## The cubic current law in a pencil beam

### Premises and conventions

A direct-write beam of current $I$ = 500 pA and accelerating voltage $V$ = 10 kV crosses a field-free drift of length $L$. The electrons, of charge $-e$ and mass $m$, are treated as nonrelativistic and share the speed $v=\sqrt{2eV/m}$. Their mean number per unit length is

$$\lambda=\frac{I}{ev}.$$

The model rests on these premises:

- The electrons form a long stationary stream. Their longitudinal positions are a Poisson process of density $\lambda$.
- Their transverse positions are independent and uniform in a disc of radius $r$.
- The drift is frozen: relative positions keep their initial values while the forces are evaluated.
- The forces are unscreened Coulomb repulsions.

The test electron sits on the axis at $z=0$. A neighbour at $(x_i,y_i,z_i)$, with $\rho_i^2=x_i^2+y_i^2$, contributes to the $x$ component of its force, so that

$$F_x=-C\sum_i\frac{x_i}{(\rho_i^2+z_i^2)^{3/2}},\qquad C=\frac{e^2}{4\pi\varepsilon_0}.$$

The pencil-beam regime is $\lambda r\ll1$. There the summand is replaced by $x_i/|z_i|^3$, a step justified in the mended derivation.

A constant force acting for the time $L/v$ on an electron that starts without transverse velocity displaces it by

$$\Delta=\frac{F_x}{2m}\left(\frac Lv\right)^2=\frac{F_xL^2}{4eV}.$$

"Width" means the median of the absolute value: half of all realisations lie below it. It exists whether or not the variance does.

The numerical example uses an assumed radius $r$ = 10 µm and an assumed drift length $L$ = 200 mm. Then $\lambda$ = 52.6 m⁻¹, the mean spacing $1/\lambda$ is 19.0 mm, and $\lambda r$ = 5.26 × 10⁻⁴.

### A wrong attempt

**The following argument is wrong, and so is its result.**

> Consider the neighbours within a distance $\ell$ on either side of the test electron. Their mean number is $N=2\lambda\ell$.
>
> First find the width $w_1$ of the force from one of them. Its distance $|z|$ is uniform between 0 and $\ell$. For a threshold $s\ge1$,
>
> $$P\!\left(\frac{C|x|}{|z|^3}>s\,\frac{Cr}{\ell^3}\right)=\left\langle\left(\frac{|x|}{rs}\right)^{1/3}\right\rangle=M s^{-1/3},\qquad M=\left\langle\left(\frac{|x|}{r}\right)^{1/3}\right\rangle .$$
>
> Averaging over the disc gives
>
> $$M=\frac{6}{7}\,\frac{\Gamma(2/3)}{\sqrt\pi\,\Gamma(7/6)}.$$
>
> Setting the probability to $1/2$ gives $s=(2M)^3$, and hence
>
> $$w_1=8M^3\frac{Cr}{\ell^3}.$$
>
> The neighbours are independent and push left or right with equal probability. Their widths therefore add in quadrature:
>
> $$w_N=\sqrt N\,w_1=\sqrt{2\lambda\ell}\;8M^3\frac{Cr}{\ell^3}.$$
>
> Take the window equal to the drift length, $\ell=L$. The displacement width becomes
>
> $$\Delta_{\text{wrong}}=\frac{w_NL^2}{4eV}=2\sqrt2\,M^3\,\frac{Cr}{eV}\sqrt{\frac{\lambda}{L}}\;\propto\; I^{1/2}\,r\,L^{-1/2}\,V^{-5/4}.$$

Here $M$ = 0.706 and $(2M)^3$ = 2.81, which exceeds 1 as the formula for the probability requires. The single-neighbour width $w_1$ is correct. The wrong result for the example is 2.32 × 10⁻⁸ nm.

### The symptom

The window $\ell$ is a bookkeeping device, since the stream extends beyond it. Yet the attempted width depends on it:

$$w_N\propto\ell^{1/2}\,\ell^{-3}=\ell^{-5/2}.$$

Doubling the window multiplies the supposed width by 0.177, although the wider window retains every neighbour of the narrower one. As $\ell\to\infty$ the formula gives a median of zero.

That limit is impossible. Hold all positions fixed except the $x$ coordinate of the nearest neighbour. This coordinate has a continuous distribution, so the total force vanishes with probability zero. A correct width must approach a positive limit as the window grows.

### The faulty line

The faulty line is

$$w_N=\sqrt N\,w_1.$$

Addition in quadrature is a rule for standard deviations of independent variables with finite variances. For one neighbour in the window, the mean square force is

$$\left\langle\frac{C^2x^2}{z^6}\right\rangle=\frac{C^2\langle x^2\rangle}{\ell}\int_0^\ell\frac{dz}{z^6}=\infty .$$

The median $w_1$ is finite, but it is no substitute for the missing standard deviation.

Restoring the full Coulomb denominator does not create a variance in this model. At fixed $\rho$,

$$\int_{-\infty}^{\infty}\frac{dz}{(z^2+\rho^2)^3}=\frac{3\pi}{8\rho^5}.$$

The angular average of $x^2$ is $\rho^2/2$, which leaves a quantity proportional to $\rho^{-3}$. Its average over the disc contains

$$\int_0^r\rho^{-3}\,\rho\,d\rho=\int_0^r\frac{d\rho}{\rho^2}=\infty .$$

The distribution of the sum must therefore be found without variances.

### The mended derivation

**Characteristic function.** For a Poisson process, Campbell's theorem gives the characteristic function of the total force. The sine part cancels because $x$ and $-x$ are equally probable:

$$\left\langle e^{ikF_x}\right\rangle=\exp\left[-\lambda\int_{-\infty}^{\infty}dz\left\langle1-\cos\frac{kCx}{(z^2+\rho^2)^{3/2}}\right\rangle\right].$$

Introduce $\zeta=\lambda z$ and $\kappa=kCr\lambda^3$. The exponent becomes

$$-\int_{-\infty}^{\infty}d\zeta\left\langle1-\cos\frac{\kappa\,x/r}{(\zeta^2+\lambda^2\rho^2)^{3/2}}\right\rangle .$$

Because $|x|\le r$, the integrand is bounded by the smaller of $2$ and $\kappa^2/(2\zeta^6)$. This bound is integrable and independent of $\lambda r$. Dominated convergence therefore permits the limit $\lambda r\to0$ at fixed $\kappa$, in which $\lambda^2\rho^2$ drops out. This justifies the pencil-beam force for the distribution, even though the variance does not exist.

**The index.** For $a>0$, substitute $s=a/\zeta^3$:

$$2\int_0^\infty\left(1-\cos\frac{a}{\zeta^3}\right)d\zeta=\frac{2a^{1/3}}{3}\int_0^\infty\frac{1-\cos s}{s^{4/3}}\,ds=\sqrt3\,\Gamma(2/3)\,a^{1/3}.$$

With $a=|\kappa x|/r$, the average over the disc again produces $M$. The result is

$$\left\langle e^{ikF_x}\right\rangle=\exp\left[-\sqrt3\,\Gamma(2/3)\,M\,|\kappa|^{1/3}\right].$$

This is a symmetric stable law of index $1/3$. Equivalently,

$$F_x=\left(\sqrt3\,\Gamma(2/3)\,M\right)^3Cr\lambda^3\,X,\qquad\left\langle e^{i\kappa X}\right\rangle=e^{-|\kappa|^{1/3}}.$$

The scale of the force contains $\lambda^3$ and no window.

**The median.** Fourier inversion gives, for $u>0$,

$$P(|X|<u)=\frac2\pi\int_0^\infty\frac{\sin(ku)}{k}\,e^{-k^{1/3}}\,dk .$$

Write the sine as the imaginary part of $e^{iku}$ and rotate the contour to $k=it^3$ with $t>0$. The small arc around the origin contributes 1 to the probability. On the rotated path $k^{1/3}=t(\sqrt3+i)/2$ and $dk/k=3\,dt/t$, so that

$$P(|X|>u)=\frac6\pi\int_0^\infty e^{-ut^3-\sqrt3\,t/2}\,\frac{\sin(t/2)}{t}\,dt .$$

Setting this to $1/2$ gives the median $X_{1/2}$ = 1.79 of $|X|$.

**The displacement.** Define

$$K=X_{1/2}\left(\sqrt3\,\Gamma(2/3)\,M\right)^3,$$

whose value is 8.11. The displacement width is then

$$\boxed{\Delta_{1/2}=K\,\frac{C\lambda^3rL^2}{4eV}}$$

Inserting $C$ and $\lambda$ displays the current law:

$$\Delta_{1/2}=\frac{K}{4\pi\varepsilon_0}\,\frac{I^3rL^2}{4e^2V}\left(\frac{m}{2eV}\right)^{3/2}\;\propto\;\frac{I^3rL^2}{V^{5/2}}.$$

**Why the power is three.** The probability that no neighbour lies within a distance $d$ on either side is $e^{-2\lambda d}$. The nearest neighbour therefore has the median distance $\ln2/(2\lambda)$. At a distance proportional to $1/\lambda$, its force is proportional to $Cr\lambda^3$, which is the scaling of the complete sum.

The same power repairs the faulty line. From $N=2\lambda\ell$ and the expression for $w_1$,

$$N^3w_1=64M^3Cr\lambda^3 .$$

The window cancels. The full-stream force width is $K/(64M^3)$ = 0.360 times $N^3w_1$, so at fixed $\ell$ and $r$ it grows with the mean number of neighbours as $N^3$ instead of $\sqrt N$.

### Size of the error

For the beam at 10 kV and 500 pA, with the assumed $r$ and $L$, the two results are:

| | Quadrature, wrong | Stable law |
|---|---|---|
| Displacement width | 2.32 × 10⁻⁸ nm | 1.70 × 10⁻⁵ nm |
| Current dependence | $I^{1/2}$ | $I^3$ |
| Length dependence | $L^{-1/2}$ | $L^2$ |
| Voltage dependence | $V^{-5/4}$ | $V^{-5/2}$ |

Division of the two formulas gives

$$\frac{\Delta_{1/2}}{\Delta_{\text{wrong}}}=\frac{X_{1/2}\left(\sqrt3\,\Gamma(2/3)\right)^3}{8\sqrt2}\,(\lambda L)^{5/2}.$$

The assumed radius cancels, while the assumed drift length remains. With $\lambda L$ = 10.5, the ratio is 732: quadrature underestimates the model's displacement width by this factor.

The error also changes with current. If $I$ doubles while $r$, $L$ and $V$ stay fixed, the wrong width grows by $\sqrt2$ and the correct one by 8. The factor between them then grows by $2^{5/2}$, or 5.66.

Beam current $I$ is varied in the plot of the two displacement widths, with $V$ = 10 kV, $r$ = 10 µm and $L$ = 200 mm held fixed. On logarithmic axes both results are straight lines, and the steeper one is the stable law. It lies above the quadrature result over the whole range shown, and the gap widens as the current rises.

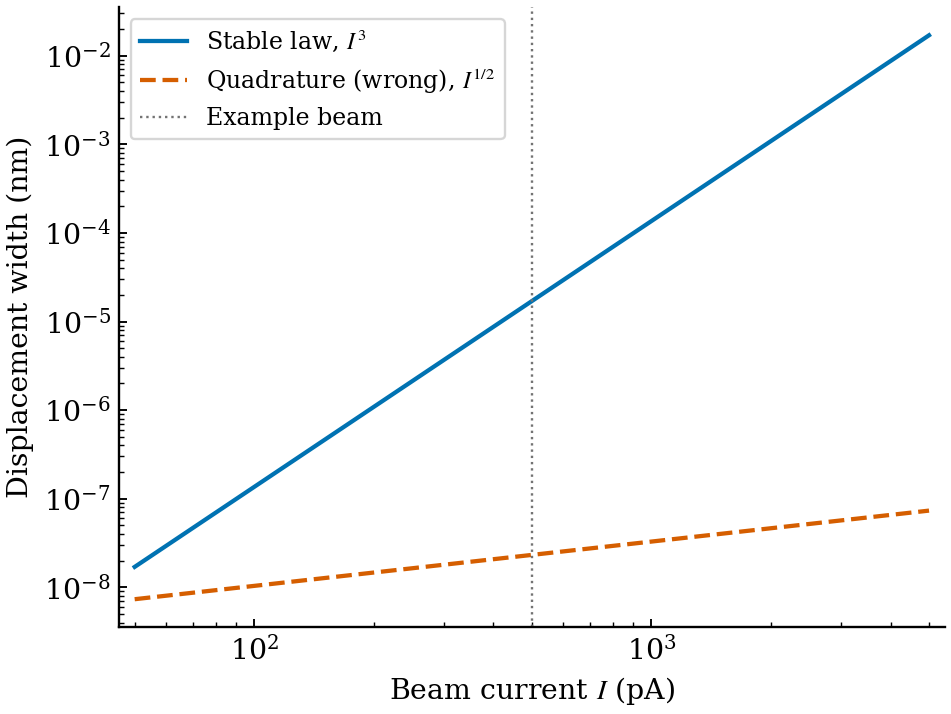

